# Choosing a depth for the n-type GaN layer

Purpose: a test layer with sheet resistance $R_s$ of at most 10 kΩ, whose Hall density $n_H$ falls at most 10 % below the true sheet density $n_s$.

The model spreads a fixed dose of fully ionised, silicon-like donors over a depth scale $l$, with concentration falling as $\mathrm{erfc}(x/l)$ at depth $x$. Larger $l$ dilutes the donors, so electrons move more freely.

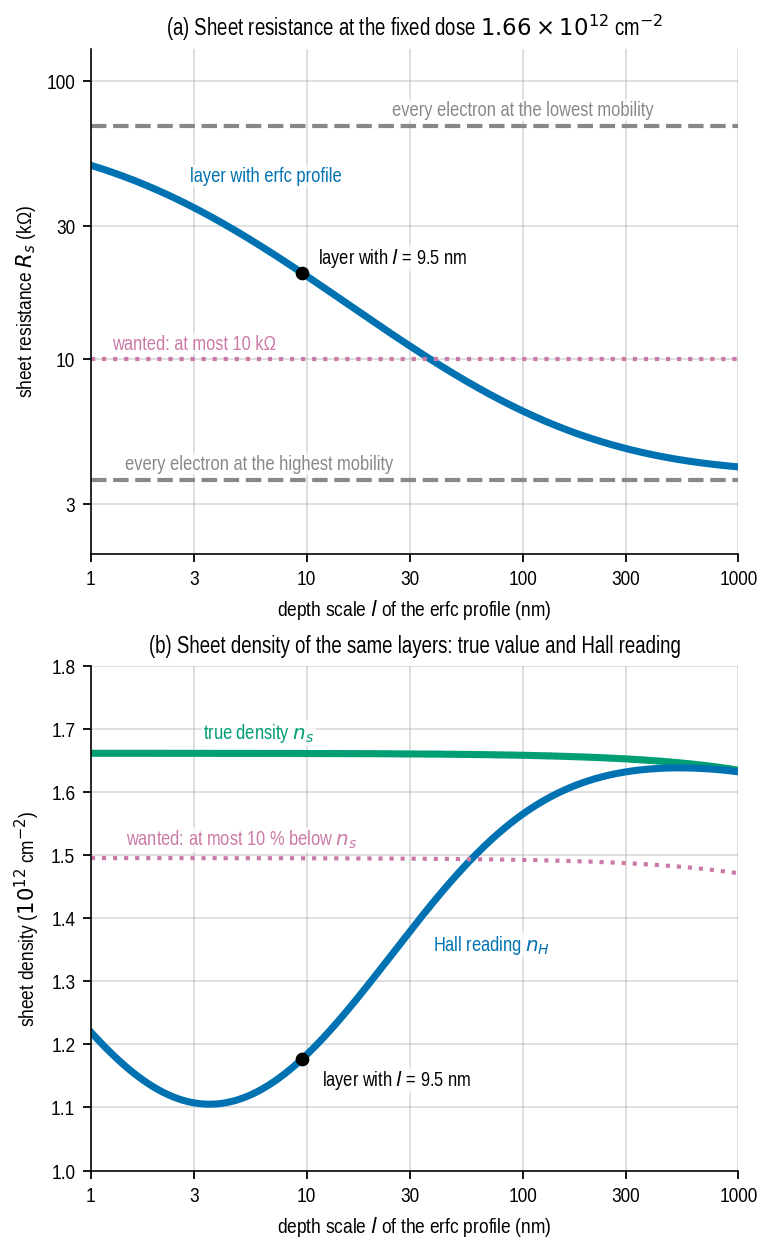

In (a), $R_s$ only falls. In (b), $n_H$ dips, then recovers. Why a dip, and why so far to the left?

Idea: the Hall voltage weights each electron by its mobility $\mu$ squared, giving

$$n_H = n_s\,\frac{\langle\mu\rangle^2}{\langle\mu^2\rangle},$$

where the brackets average over electrons. Mixed mobilities spoil the reading; equal ones don't, even if all are low.

**Quick test.** Use just two groups, at the model's extremes: 55 and 1020 cm²/(V s). The reading is worst when both carry equal current, which takes only about 5 % fast electrons:

$$\langle\mu\rangle \approx 0.95\times55 + 0.05\times1020 \approx 103\ \text{cm}^2/(\text{V s}).$$

The upper dashed line in (a), about 69 kΩ, belongs to 55 cm²/(V s). So the dip should come near

$$R_s \approx 69\times\frac{55}{103} \approx 37\ \text{kΩ}.$$

Go straight up from the bottom of the dip to the blue curve in (a): a little over 30 kΩ. Close, for two groups. A few fast electrons are enough, so the dip sits among the poorly conducting layers.

The depth of the dip comes out badly: $n_H/n_s \approx 0.19$, far below the drawn curve. The real layer also has plenty of electrons between the extremes.

**Choice.** Compare where the blue curves meet the pink lines. The crossing in (b) lies further right, so the Hall requirement sets the depth. I'll take $l = 100$ nm: about 6.5 kΩ, with $n_H$ about 6 % low. If the layer must be shallower, I can move left as far as the crossing in (b), but not to the one in (a).

The run behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
